CRITICAL THICKNESS OF A STRAINED FILM WITH A WETTING POTENTIAL

Result. A flat film of thickness h with wetting energy W(h) = A exp(−h/d) per area is linearly stable for h < hc, where

hc = d ln[(A/d²)/(γkc²/4)], provided A/d² > γkc²/4.

The first unstable mode has k = kc/2. Here γ is the isotropic surface energy and kc the Grinfeld cutoff: without wetting, modes with 0 < k < kc grow.

Premises. Film and substrate share the same isotropic elastic constants and form a half-space under uniform misfit stress. Slopes are small, A, d, γ and kc are positive, and deposition is interrupted, so the mean thickness h is fixed. Matter moves by surface diffusion, ∂η/∂t = M ∂²μ/∂x², where η is the local height, μ the energy per added volume and M > 0.

Growth rate. Let η = h + a cos kx. To order a², the energy change per area is (a²/4)B(k), with

B(k) = γk² − γkc k + W″(h), W″(h) = (A/d²) exp(−h/d).

The first term is added surface area and the last is wetting. The middle term is elastic relaxation: the misfit stress puts a traction of amplitude ∝ ak on the surface, the half-space responds with a displacement ∝ a, and the energy gained is ∝ a²k. Its coefficient is fixed by B(kc) = 0 at W″ = 0. Hence μ varies as aB cos kx, and a grows at the rate

σ(k) = −Mk²B(k) = Mk²[γkc k − γk² − W″(h)].

WRONG ATTEMPT (its answer is false)
1. For a thick film W″ → 0, so σ = Mγk³(kc − k), which is largest at k = 3kc/4.
2. This mode is also the first to become unstable, so the threshold is σ(3kc/4) = 0.
3. Then W″ = 3γkc²/16, which gives hw = d ln[(A/d²)/(3γkc²/16)].

Symptom. At h = hw the mode k = kc/2 has σ = Mγkc⁴/64 > 0. The film is already unstable at its supposed threshold.

Faulty line. Line 2 carries the maximum found for W″ = 0 over to a threshold at which W″ > 0. The term −Mk²W″ moves the maximum.

Mended derivation. Completing the square gives

σ(k) = Mk²[γkc²/4 − W″(h) − γ(k − kc/2)²].

No mode grows if W″ ≥ γkc²/4. If W″ < γkc²/4, modes around kc/2 grow. Since W″ falls with h, the threshold is (A/d²) exp(−hc/d) = γkc²/4. Solving for hc gives the stated result, and at h = hc the one mode with k > 0 and σ = 0 is k = kc/2.

Size of the error. Dividing the two arguments of the logarithm gives

hw − hc = d ln(4/3),

whatever A, γ and kc are. For a model of GaN on AlN, assume d = 0.3 nm, A = 0.5 J/m², γ = 2 J/m² and kc = 0.3 nm⁻¹.

Quantity | correct | wrong
Critical thickness | 1.44 nm | 1.53 nm
Wavelength at threshold | 41.9 nm | 27.9 nm

In this model the slip overstates the critical thickness by 0.0863 nm, or 6.0 %, and makes the wavelength too short by one third. Between hc and hw it declares an unstable film stable.

The stability boundary has its lowest point at hc, where k = kc/2, whereas the line h = hw meets it at k = kc/4 and k = 3kc/4, and all modes between these two already grow. The curve gives the thickness at which σ(k) = 0 for each wavenumber, with d = 0.3 nm, A = 0.5 J/m², γ = 2 J/m² and kc = 0.3 nm⁻¹ held fixed; a mode grows above it and decays below it.

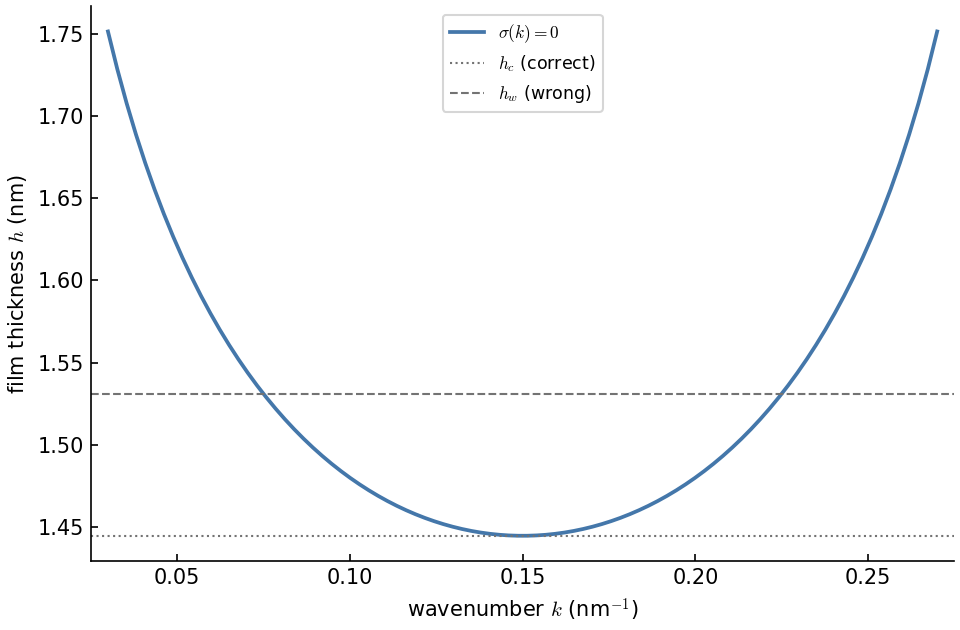

